\section*{Question}

A silicon nitride tip of a scanning force microscope stands above a gate oxide in humid air. The tip apex is a sphere of radius $R$, the oxide is a flat plate, and the closest distance between them is $D$. A liquid bridge has condensed in the gap and is in equilibrium with the vapour. The liquid meets both solids at the same contact angle $\theta$.

\begin{enumerate}
\item[(a)] Relate the suction in the bridge to the relative humidity and define the Kelvin radius $r$.
\item[(b)] Find the shape of the meniscus and the capillary force.
\item[(c)] Show that for $r\ll R$ the attraction is
\begin{equation}
F=4\pi R\gamma\cos\theta\left[1-\frac{D}{2r\cos\theta}\right].
\label{eq:target}
\end{equation}
\item[(d)] Confirm the result from the energy of the bridge.
\item[(e)] State how the contact force, the range and the work of separation depend on humidity.
\item[(f)] Evaluate the force for a model tip at 60\,\% relative humidity.
\end{enumerate}

\section*{Premises and conventions}

\begin{enumerate}
\item The solids are rigid, smooth and chemically uniform. The contact angle, measured through the liquid, obeys $0\le\theta<\pi/2$.
\item The liquid is incompressible, with molar volume $V_m$ and surface tension $\gamma$. The vapour is an ideal gas. Gravity is left out.
\item Liquid and vapour exchange molecules freely at temperature $T$, so that $r$ stays fixed while $D$ changes. The volume of the bridge adjusts itself.
\item $\gamma$ and $\theta$ do not depend on humidity or on curvature. There are no adsorbed films outside the bridge.
\item $F$ is the capillary force alone, counted positive when it pulls the tip towards the plate. Direct forces between the solids are not part of $F$. The value at contact is the limit $D\to0$ from above.
\end{enumerate}

The gas constant is written $R_g$, to keep it apart from the tip radius $R$.

\section*{(a) Suction and Kelvin radius}

Let $P$ be the total pressure of the surrounding gas and $P-\Delta p$ the pressure in the bridge. The quantity $\Delta p$ is the suction. Let $H$ be the relative humidity: the vapour pressure divided by the vapour pressure over a flat surface of the same liquid at the same $T$ and $P$.

A flat surface is in equilibrium at $H=1$. Take that state as the reference for the chemical potential. Lowering the pressure of an incompressible liquid by $\Delta p$ changes its chemical potential by $-V_m\Delta p$. Changing the humidity of an ideal vapour from 1 to $H$ changes its chemical potential by $R_gT\ln H$. Equilibrium requires the two changes to be equal:
\begin{equation}
-V_m\,\Delta p=R_gT\ln H .
\end{equation}
Hence
\begin{equation}
\Delta p=\frac{R_gT}{V_m}\ln\frac1H\equiv\frac{\gamma}{r},
\qquad
r=\frac{\gamma V_m}{R_gT\ln(1/H)} .
\label{eq:kelvin}
\end{equation}
This defines the Kelvin radius $r$, which is positive for $H<1$. It is set by the vapour and does not depend on $D$.

\section*{(b) Meniscus and force}

\textbf{Coordinates.} Let $z$ be the height above the plate and $\rho$ the distance from the symmetry axis. Follow the meniscus upward from the plate, with arc length $s$, and describe its direction by an angle $\alpha$:
\begin{equation}
\frac{d\rho}{ds}=-\cos\alpha,\qquad \frac{dz}{ds}=\sin\alpha .
\label{eq:coords}
\end{equation}
At the plate $\alpha=\theta$, so the meniscus first runs inward. At the neck $\alpha=\pi/2$. Let $\varphi$ be the filling angle, the angle at the centre of the sphere between the axis and the upper contact line. There the sphere is inclined by $\varphi$ to the horizontal, and the meniscus is inclined by $\theta+\varphi$ and runs outward. Therefore $\alpha=\pi-\theta-\varphi$ at the tip. The angle $\varphi$ is taken small enough that $\theta+\varphi<\pi/2$. Then $\sin\alpha\ge0$ all along the meniscus.

\textbf{Pressure balance.} The meridional curvature $d\alpha/ds$ is concave towards the gas and produces suction. The azimuthal curvature $\sin\alpha/\rho$ has the opposite sign. The Young--Laplace law reads
\begin{equation}
\gamma\left(\frac{d\alpha}{ds}-\frac{\sin\alpha}{\rho}\right)=\Delta p=\frac{\gamma}{r}.
\label{eq:yl}
\end{equation}

\textbf{First integral.} Differentiate $\rho^2+2r\rho\sin\alpha$ along the meniscus and use (\ref{eq:coords}):
\begin{equation}
\frac{d}{ds}\left(\rho^2+2r\rho\sin\alpha\right)
=2r\rho\cos\alpha\left(\frac{d\alpha}{ds}-\frac{\sin\alpha}{\rho}-\frac1r\right)=0 .
\end{equation}
The bracket vanishes by (\ref{eq:yl}). With a constant length $q>0$,
\begin{equation}
\rho^2+2r\rho\sin\alpha=q^2 .
\label{eq:first}
\end{equation}

\textbf{Force.} Let $D>0$ and cut the bridge by a horizontal plane just above the plate, where $\rho=\rho_1$ and $\alpha=\theta$. Consider everything above the cut. A uniform pressure $P$ on its whole closed surface gives no net force. What remains is the suction over the area $\pi\rho_1^2$ and the vertical component of the surface tension along the perimeter $2\pi\rho_1$. Both pull downward:
\begin{equation}
F=\pi\rho_1^2\frac{\gamma}{r}+2\pi\rho_1\gamma\sin\theta
=\frac{\pi\gamma}{r}\left(\rho_1^2+2r\rho_1\sin\theta\right)
=\frac{\pi\gamma q^2}{r}.
\label{eq:force}
\end{equation}
The last step is (\ref{eq:first}) at the plate. The single length $q$ thus contains both the pressure term and the line term.

\textbf{Height of the meniscus.} The positive root of (\ref{eq:first}) is
\begin{equation}
\rho=S-r\sin\alpha,\qquad S=\sqrt{q^2+r^2\sin^2\alpha}.
\label{eq:rho}
\end{equation}
Equation (\ref{eq:yl}) then gives
\begin{equation}
\frac{d\alpha}{ds}=\frac1r+\frac{\sin\alpha}{\rho}=\frac{\rho+r\sin\alpha}{r\rho}=\frac{S}{r\rho}>0,
\end{equation}
so $\alpha$ grows steadily and can serve as the variable of integration. From $dz=\sin\alpha\,ds$,
\begin{equation}
\frac{dz}{d\alpha}=\frac{r\rho\sin\alpha}{S}=r\sin\alpha\left(1-\frac{r\sin\alpha}{S}\right).
\label{eq:dz}
\end{equation}
Integration from $\theta$ to $\pi-\theta-\varphi$ gives the height $h$ of the upper contact line:
\begin{equation}
h=r\left[\cos\theta+\cos(\theta+\varphi)\right]-E,\qquad
E=r^2\int_\theta^{\pi-\theta-\varphi}\frac{\sin^2\alpha}{S}\,d\alpha .
\label{eq:h}
\end{equation}
Since $S\ge q$, and since the integral of $\sin^2\alpha$ from 0 to $\pi$ is $\pi/2$,
\begin{equation}
0\le E\le\frac{\pi r^2}{2q}.
\label{eq:E}
\end{equation}

\textbf{Fit to the sphere.} The upper contact line lies on the sphere, at radius $R\sin\varphi$ and height $D+R(1-\cos\varphi)$. Hence
\begin{equation}
D=h-R(1-\cos\varphi),
\label{eq:D}
\end{equation}
and (\ref{eq:first}) at this line, where $\sin\alpha=\sin(\theta+\varphi)$, gives
\begin{equation}
q^2=R^2\sin^2\varphi+2rR\sin\varphi\,\sin(\theta+\varphi).
\label{eq:q}
\end{equation}
For given $r$, $R$ and $\theta$, each filling angle yields $q$ from (\ref{eq:q}), the force from (\ref{eq:force}) and the gap from (\ref{eq:h}) and (\ref{eq:D}). No approximation in $r/R$ has been made so far.

\section*{(c) The limit of a small Kelvin radius}

Put $\varepsilon=r/R$ and write the filling angle as
\begin{equation}
\varphi=t\sqrt{\varepsilon}.
\end{equation}
Let $\varepsilon\to0$ while $t$ stays in a closed interval of positive numbers. This selects the wide bridge, whose radius is large compared with $r$: by (\ref{eq:q}), $q\ge R\sin\varphi$, and therefore
\begin{equation}
\frac rq\le\frac{\varepsilon}{\sin(t\sqrt\varepsilon)}\to0 .
\label{eq:wide}
\end{equation}

\textbf{Force.} Divide (\ref{eq:q}) by $rR$:
\begin{equation}
\frac{q^2}{rR}=\frac{\sin^2(t\sqrt\varepsilon)}{\varepsilon}+2\sin\varphi\,\sin(\theta+\varphi)\to t^2 .
\end{equation}
The second term vanishes because $\varphi\to0$. With (\ref{eq:force}),
\begin{equation}
\frac{F}{\pi\gamma R}\to t^2 .
\label{eq:Ft}
\end{equation}

\textbf{Gap.} Divide (\ref{eq:D}) by $r$ and insert (\ref{eq:h}):
\begin{equation}
\frac Dr=\cos\theta+\cos(\theta+\varphi)-\frac Er-\frac{1-\cos(t\sqrt\varepsilon)}{\varepsilon}
\to2\cos\theta-\frac{t^2}{2}.
\label{eq:Dt}
\end{equation}
Here $E/r\le\pi r/(2q)\to0$ by (\ref{eq:E}) and (\ref{eq:wide}), and the last fraction tends to $t^2/2$.

\textbf{Elimination of $t$.} Now prescribe the gap through a fixed ratio $\delta=D/(2r\cos\theta)$ with $0\le\delta<1$. The limit in (\ref{eq:Dt}) takes the value $2\delta\cos\theta$ at
\begin{equation}
t_*^2=4\cos\theta\,(1-\delta)>0 .
\end{equation}
The limit function falls strictly with $t$, and the convergence is uniform on the chosen interval. For small $\varepsilon$ the actual $D/r$ is thus above the prescribed value slightly to the left of $t_*$ and below it slightly to the right. By continuity a solution lies in between, and it tends to $t_*$ as $\varepsilon\to0$. Inserting $t_*^2$ into (\ref{eq:Ft}) gives, to leading order in $r/R$,
\begin{equation}
F=4\pi R\gamma\cos\theta\,(1-\delta)
=4\pi R\gamma\cos\theta\left[1-\frac{D}{2r\cos\theta}\right],
\end{equation}
which is (\ref{eq:target}).

\section*{(d) Confirmation from the energy}

At fixed temperature and chemical potential the force follows from the grand potential $\Omega$, counted from the state without a bridge. Let $x$ be the radius of the wide bridge and $u=x^2$. To leading order three statements hold.

\begin{enumerate}
\item Each solid has a wetted area $\pi u$. By Young's equation, wetting lowers the energy per area by $\gamma\cos\theta$.
\item The local gap is $D+x'^2/(2R)$ at distance $x'$ from the axis, so the volume is
\begin{equation}
V=\int_0^x2\pi x'\left(D+\frac{x'^2}{2R}\right)dx'=\pi\left(Du+\frac{u^2}{4R}\right).
\end{equation}
Replacing gas by liquid at a pressure lower by $\gamma/r$ costs $\gamma V/r$.
\item The meniscus has an arc length of at most $\pi r$, because $ds/d\alpha=r\rho/S\le r$. Its energy is of order $\gamma rx$, smaller than the wetting energy by a factor of order $r/x$, and drops out.
\end{enumerate}
Therefore
\begin{equation}
\Omega(u,D)=-2\pi\gamma\cos\theta\,u+\frac{\pi\gamma}{r}\left(Du+\frac{u^2}{4R}\right).
\end{equation}
Setting $\partial\Omega/\partial u=0$ gives
\begin{equation}
D+\frac{u}{2R}=2r\cos\theta,\qquad u=2R\,(2r\cos\theta-D).
\label{eq:u}
\end{equation}
The second derivative, $\pi\gamma/(2rR)$, is positive, so this is a minimum with respect to the bridge radius. At the minimum
\begin{equation}
\Omega_{\min}(D)=-\frac{\pi\gamma R}{r}\,(2r\cos\theta-D)^2 ,
\end{equation}
and the attraction is the rate at which this energy rises with the gap:
\begin{equation}
F=\frac{d\Omega_{\min}}{dD}=\frac{2\pi\gamma R}{r}\,(2r\cos\theta-D)
=4\pi R\gamma\cos\theta\left[1-\frac{D}{2r\cos\theta}\right].
\end{equation}
This agrees with part (c).

\section*{(e) Dependence on humidity}

\textbf{Contact force.} At $D=0$,
\begin{equation}
F_0=4\pi R\gamma\cos\theta .
\label{eq:F0}
\end{equation}
The Kelvin radius has cancelled. By (\ref{eq:u}) the bridge covers the area $\pi u=4\pi Rr\cos\theta$, proportional to $r$, while the suction $\gamma/r$ is proportional to $1/r$. Under the stated premises the contact force in the limit $r\ll R$ is therefore independent of humidity. By (\ref{eq:kelvin}), $r$ grows without bound as $H\to1$, so for a given tip the condition $r\ll R$ excludes humidities too close to saturation.

\textbf{Range.} The force law falls linearly and extrapolates to zero at $D=2r\cos\theta$. This length is proportional to $r$ and grows with humidity.

\textbf{Work of separation.} The area under the linear law is
\begin{equation}
W=\int_0^{2r\cos\theta}F\,dD=4\pi R\gamma r\cos^2\theta .
\end{equation}
It too is proportional to $r$. Humidity changes the range and the work, but not the contact force.

\section*{(f) Numerical illustration}

The relative humidity is 60\,\% and the temperature 300 K. The tip, the oxide and the liquid form a model system with assumed parameters: tip radius $R=100$ nm, surface tension $\gamma=0.07$ N/m, molar volume $V_m=18$ cm$^3$/mol and common contact angle $\theta=30^\circ$. The results below belong to this model.

\textbf{Limiting law.} Equation (\ref{eq:kelvin}) gives the Kelvin radius
\begin{equation}
r=0.989\ \mathrm{nm},\qquad \frac rR=0.00989.
\end{equation}
The contact force (\ref{eq:F0}) and the extrapolated range are
\begin{equation}
F_0=76.2\ \mathrm{nN},\qquad 2r\cos\theta=1.71\ \mathrm{nm}.
\end{equation}

\textbf{Comparison at finite $r/R$.} Take a bridge with filling angle $\varphi=8^\circ$. Equation (\ref{eq:q}) gives $q=14.5$ nm, and (\ref{eq:h}) with (\ref{eq:D}) gives the gap $D=0.566$ nm. At this gap the full solution (\ref{eq:force}) and the limiting law (\ref{eq:target}) yield
\begin{equation}
F_{\mathrm{full}}=46.8\ \mathrm{nN},\qquad
F_{\mathrm{limit}}=51.0\ \mathrm{nN}.
\end{equation}
Their ratio is $F_{\mathrm{full}}/F_{\mathrm{limit}}=0.918$. For this bridge the limiting law overestimates the attraction, and the ratio states by how much.

The gap $D$ is varied in the plot of the limiting law (\ref{eq:target}) at relative humidities of 40, 60 and 80\,%, with $T=300$ K, $R=100$ nm, $\gamma=0.07$ N/m, $V_m=18$ cm$^3$/mol and $\theta=30^\circ$ held fixed. All three lines start from the same contact force, but the attraction reaches farther at higher humidity. Beyond the extrapolated range $2r\cos\theta$ the force is drawn as zero.

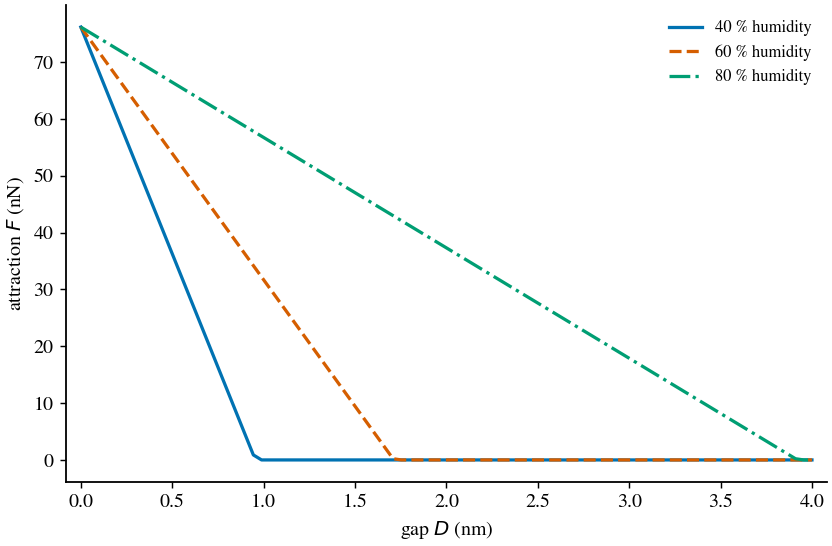

